# Height distribution of etch grass: limits and scaling

## 1. The model and its law

A flat model InP surface is etched by a chlorine plasma for a time $t$. Patches of indium chloride, assumed not to evaporate, act as micromasks. The premises are:

- Bare InP recedes vertically at a constant rate $R$. Side walls are not etched.
- Patches arrive at random, uniformly over the surface and over the interval from 0 to $t$.
- A patch stops the etching beneath it until the plasma removes the whole patch. Its lifetime $L$ is exponential with mean $\tau$ and independent of its arrival time $s$.
- Patches do not overlap. Section 8 replaces this premise by a condition on their density.

Every patch that has arrived counts as one pillar, and its height $H$ is measured at time $t$ from the level of floor that was never masked.

**Stop and predict.** A patch is lost halfway through the run. Does its pillar shrink afterwards?

It does not. The bare top and the floor both recede at $R$, so their distance is preserved. A pillar therefore grows while its patch is present, and the run ends that growth if patch loss has not done so:

$$H = R\,\min(L,\;t-s).$$

The event $H>h$ requires both $L>h/R$ and $t-s>h/R$. The first has probability $e^{-h/(R\tau)}$. The second has probability $1-h/(Rt)$, because $t-s$ is uniform between 0 and $t$. Independence gives the product:

$$P(H>h)=\left(1-\frac{h}{Rt}\right)e^{-h/(R\tau)},\qquad 0\le h<Rt,$$

and $P=0$ for $h\ge Rt$.

## 2. Dimensional analysis

The law contains $h$, $R$, $t$ and $\tau$, built from two dimensions, length and time. Two independent groups remain:

$$u=\frac{h}{Rt},\qquad a=\frac{t}{\tau},\qquad P=(1-u)\,e^{-au}.$$

Here $u$ is the height as a fraction of the ceiling $Rt$, and $a$ is the run time in mask lifetimes. For long runs the height in units of $R\tau$ is more convenient:

$$y=\frac{h}{R\tau}=au,\qquad P=\left(1-\frac{y}{a}\right)e^{-y}.$$

**Stop and predict.** The etch rate doubles at fixed $t$ and $\tau$. What happens to the shape of the distribution?

The group $a$ does not contain $R$. The shape stays the same, and every quantile, the mean and the standard deviation double. A change of $t$ or $\tau$ alone changes $a$ and thus the shape.

## 3. One parameter at a time, at a fixed height

Fix a height $h$ and call $t_h=h/R$ the time needed to form it. Expansion in small $u$ gives

$$P=1-(1+a)u+\left(a+\frac{a^2}{2}\right)u^2+\dots$$

The linear term equals $-t_h(1/t+1/\tau)$: the two ways of falling short add like rates. The initial height scale is therefore

$$H_0=\frac{R\,t\,\tau}{t+\tau},$$

which tends to $Rt$ for $t\ll\tau$ and to $R\tau$ for $t\gg\tau$.

Close to the ceiling, put $\delta=1-u$. Then

$$P=e^{-a}\,\delta\,e^{a\delta}=e^{-a}\delta\,(1+a\delta+\dots).$$

These expansions and the law itself give the regimes of each parameter:

| Varied | Lower regime | Upper regime | Crossover |
|---|---|---|---|
| $R$ | zero up to $h/t$, then $e^{-a}\delta(1+a\delta)$ | $1-\frac hR\left(\frac1t+\frac1\tau\right)$ | $R=h\left(\frac1t+\frac1\tau\right)$ |
| $t$ | zero up to $t_h$, then $e^{-t_h/\tau}\,\epsilon(1-\epsilon)$ | $e^{-t_h/\tau}\left(1-\frac{t_h}{t}\right)$ | $t=2t_h$ |
| $\tau$ | $(1-u)e^{-t_h/\tau}$, exponentially small | $(1-u)\left(1-\frac{t_h}{\tau}\right)$ | $\tau=t_h$ |

In the second row $\epsilon=(t-t_h)/t_h$. The crossover there is the time at which the leading opening law $\epsilon$ reaches the late plateau 1; the actual factor $1-t_h/t$ is then $\frac12$. In the first row the crossover is the rate at which the linear loss term reaches 1. In the third it is the lifetime at which the exponent is $-1$.

## 4. Which mechanism limits a pillar?

At the end of the run some pillars still carry their patch and others have lost it.

**Stop and predict.** Among the tallest pillars, should capped or bare ones dominate?

A capped pillar has $H=R(t-s)$, with a uniform density in $u$, multiplied by the survival probability $e^{-au}$. A bare pillar has $H=RL$, with density $a\,e^{-au}$, multiplied by the probability $1-u$ that the run lasted long enough. Hence

$$-\frac{dP}{du}=\underbrace{e^{-au}}_{\text{capped}}+\underbrace{a(1-u)e^{-au}}_{\text{bare}}.$$

The ratio of bare to capped pillars at height $u$ is $a(1-u)$. It falls to zero at the ceiling, so capped pillars dominate there. The two kinds are equally frequent at

$$h^*=R(t-\tau),\qquad t>\tau.$$

Below $h^*$ bare pillars are the majority, above it capped ones. For $t<\tau$ the ratio is below 1 at every height, and capped pillars are the majority throughout.

Integration of the capped part gives the fraction of all pillars that are capped:

$$C=\frac{1-e^{-a}}{a}.$$

## 5. Mean and spread

The mean of a positive height is the integral of $P(H>h)$ over $h$:

$$\langle H\rangle=Rt\,\frac{a-1+e^{-a}}{a^2}=R\tau\,(1-C).$$

**Stop and predict.** What are the mean heights for very short and very long runs?

For a short run few patches are lost, and the mean follows the mean time since arrival, $t/2$. For a long run it follows the mean lifetime. Expansion of the exponential gives the corrections:

$$\langle H\rangle=\frac{Rt}{2}\left(1-\frac a3+\frac{a^2}{12}-\dots\right),\qquad a\ll1,$$

$$\langle H\rangle=R\tau\left(1-\frac1a+\frac{e^{-a}}{a}\right)\simeq R\tau\left(1-\frac{\tau}{t}\right),\qquad a\gg1.$$

The leading forms $Rt/2$ and $R\tau$ meet at $t=2\tau$. The full mean there is $\frac12(1+e^{-2})$, or 0.568, times their common value.

The mean height $\langle H\rangle$, in units of $R\tau$, is plotted against the run time in mask lifetimes, $a=t/\tau$, so that one curve holds for every $R$ and $\tau$. It follows $Rt/2$ in short runs and levels off towards $R\tau$ in long ones. The full formula stays below both leading forms and passes gradually from one to the other around their meeting point.

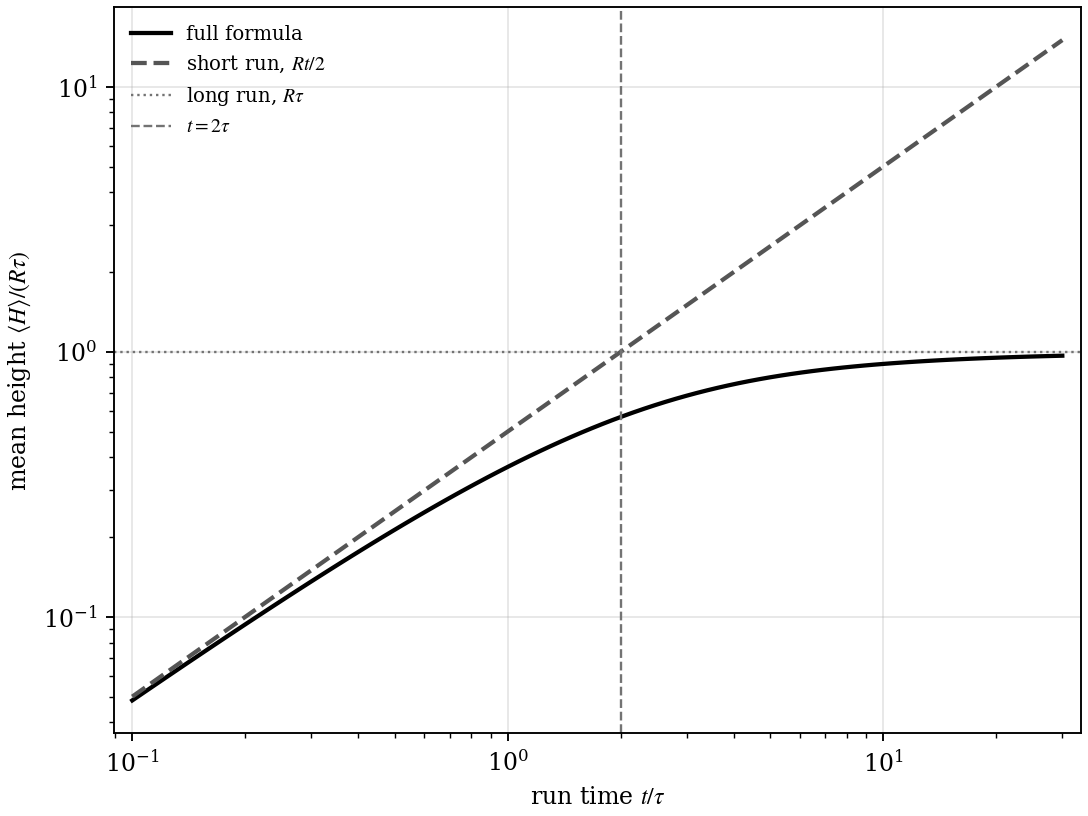

The second moment is $2\int h\,P\,dh$:

$$\langle H^2\rangle=2(R\tau)^2\left[1-\frac2a+\left(1+\frac2a\right)e^{-a}\right].$$

With $\sigma^2=\langle H^2\rangle-\langle H\rangle^2$, the short-run expansion is

$$\sigma=\frac{Rt}{\sqrt{12}}\left(1-\frac{7a^2}{60}+\dots\right).$$

The term linear in $a$ cancels: early mask loss lowers the mean at first order but changes the width at second order. For long runs, omission of the terms in $e^{-a}$ leaves

$$\frac{\sigma^2}{\langle H\rangle^2}=1-\frac{2}{(a-1)^2},\qquad \frac{\sigma}{\langle H\rangle}\simeq1-\frac1{a^2}.$$

The relative spread thus goes from $1/\sqrt3$, the value of a uniform distribution starting at zero, to 1, the value of an exponential one.

### Numbers for two runs

The model takes an assumed etch rate of 5 nm/s and an assumed mask lifetime of 40 s. The runs last 10 s and 240 s. "Corrected" means the leading form with its first correction.

| Quantity | Short run | Long run |
|---|---|---|
| $a=t/\tau$ | 0.250 | 6 |
| Ceiling $Rt$ (nm) | 50.0 | 1200.0 |
| Mean, leading form (nm) | 25.00 | 200.00 |
| Mean, corrected (nm) | 22.92 | 166.67 |
| Mean, full formula (nm) | 23.04 | 166.75 |
| Standard deviation (nm) | 14.34 | 160.60 |
| Capped fraction $C$ | 0.885 | 0.166 |

In the long run, bare and capped pillars are equally frequent at $h^*$ = 1000 nm.

## 6. How many pillars exceed a threshold?

Let $J$ be the number of patches arriving per area and time. It brings in one more quantity, and the areal density of pillars taller than $h$ is

$$n_h=Jt\,P(H>h)=J\,(t-t_h)\,e^{-t_h/\tau},\qquad t>t_h.$$

**Stop and predict.** The fraction $P$ saturates with time. Does $n_h$ saturate too?

It grows linearly for all $t>t_h$ under the premise of no overlap. Each patch that arrived at least $t_h$ before the end has the same chance of having lived long enough, and the number of such patches grows with $t-t_h$.

With an assumed arrival flux of 10⁷ cm⁻² s⁻¹ and a threshold of 500 nm, the delay $t_h$ is 100 s. The long run leaves 1.15 × 10⁸ pillars per cm² above the threshold.

## 7. The tallest pillars in an inspected window

A window of area $S$ receives $N=JSt$ patches on average. Define $H_N$ as the height that one pillar in the window exceeds on average, so that $N\,P(H>H_N)=1$, with $N>1$.

**Stop and predict.** As the window grows, does $H_N$ grow without limit?

The ceiling $Rt$ forbids it. To find the approach, set $P=p$ and $v=1-u$. Then $v\,e^{av}=p\,e^a$, so $av=W(ap\,e^a)$, where $W$ is the principal Lambert function, defined by $We^W=z$. The height exceeded with probability $p$ is

$$h_p=R\tau\left[a-W(a\,p\,e^{a})\right].$$

At fixed $p$, iteration of $v=p\,e^{au}$ for small $a$, and of $y=\ln(1/p)+\ln(1-y/a)$ for large $a$, gives

$$h_p\simeq Rt\,(1-p)(1-ap),\qquad a\ll1,$$

$$h_p\simeq R\tau\,\ln\frac1p\left(1-\frac1a\right),\qquad a\gg1,\ \ln\frac1p\ll a.$$

For $p=1/N$ and a long run there are two regimes:

- **Small window,** $\ln N\ll a$: $H_N\simeq R\tau\,\ln N\,(1-1/a)$. The height grows with the logarithm of the area, and the mask lifetime sets the scale.
- **Large window,** $N\gg a\,e^a$: the expansion $W(z)=z-z^2+\dots$ gives
$$H_N\simeq Rt\left(1-\frac{e^a}{N}+\frac{a\,e^{2a}}{N^2}\right).$$
The run time sets the height, and the gap to the ceiling closes as $1/N$.

The natural crossover is $H_N=h^*$, where $u=1-1/a$. There $P=e^{-(a-1)}/a$, so

$$N^*=a\,e^{a-1},\qquad S^*=\frac{N^*}{Jt}=\frac{e^{a-1}}{J\tau}.$$

A run longer by one lifetime $\tau$ multiplies the crossover area by $e$.

For the long run $N^*$ is 890, which corresponds to a square window of side 6090 nm. Two square windows lie on opposite sides of it:

| Window side (nm) | Mean number $N$ | $H_N$, regime formula (nm) | $H_N$, full formula (nm) |
|---|---|---|---|
| 1000 | 24 | 529.7 | 521.6 |
| 50000 | 60000 | 1192.3 | 1192.2 |

## 8. When does overlap matter?

Let all patches be discs of radius $r$, arriving as a Poisson process. The new dimensionless group is the total patch area deposited per surface area,

$$\theta=\pi r^2Jt.$$

**Stop and predict.** Is the chance that a patch meets another one governed by $\theta$ or by a larger number?

Two discs overlap if their centres are closer than $2r$. The excluded disc around a centre has area $4\pi r^2$ and contains $4\theta$ other centres on average. The probability that it contains at least one during the run is

$$q=1-e^{-4\theta}=4\theta-8\theta^2+\dots$$

The other patches of a Poisson process are independent of the arrival time and lifetime of the chosen one. With heights measured from the level of never-masked floor, as in Section 1, the isolated patches therefore obey the height law of that section at any $\theta$. Over all patches, the fraction above $h$ is $(1-q)P+qP'$, where $P'$ belongs to the patches that meet others. Since $P$ and $P'$ lie between 0 and 1, this differs from $P$ by at most $q$.

For $4\theta\ll1$ the law thus describes the whole population up to an error of at most $4\theta$. For $4\theta\gg1$ it describes an isolated fraction $e^{-4\theta}$. The crossover $4\theta=1$ lies at

$$t_o=\frac{1}{4\pi r^2J}.$$

With an assumed patch radius of 10 nm, $t_o$ is 7960 s. In the long run $q$ is 0.0297. If isolated patches alone are counted in the larger window of Section 7, $N$ is multiplied by $1-q$, and $H_N$ changes from 1192.2 nm to 1192.0 nm.

## 9. A last prediction: which knob lowers the grass?

Halve either $t$ or $\tau$, with all else fixed. Which change lowers the mean height more?

In a short run the leading mean is $Rt/2$, so halving $t$ halves it, while halving $\tau$ acts through the correction $-a/3$. In a long run the leading mean is $R\tau$, and the roles are exchanged. The full formula gives the values:

| Mean height (nm) | Short run | Long run |
|---|---|---|
| Unchanged | 23.0 | 166.7 |
| $t$ halved | 12.0 | 136.7 |
| $\tau$ halved | 21.3 | 91.7 |

Halving $t$ is the stronger measure in the short run, and halving $\tau$ in the long one. Halving $R$ halves the mean in both.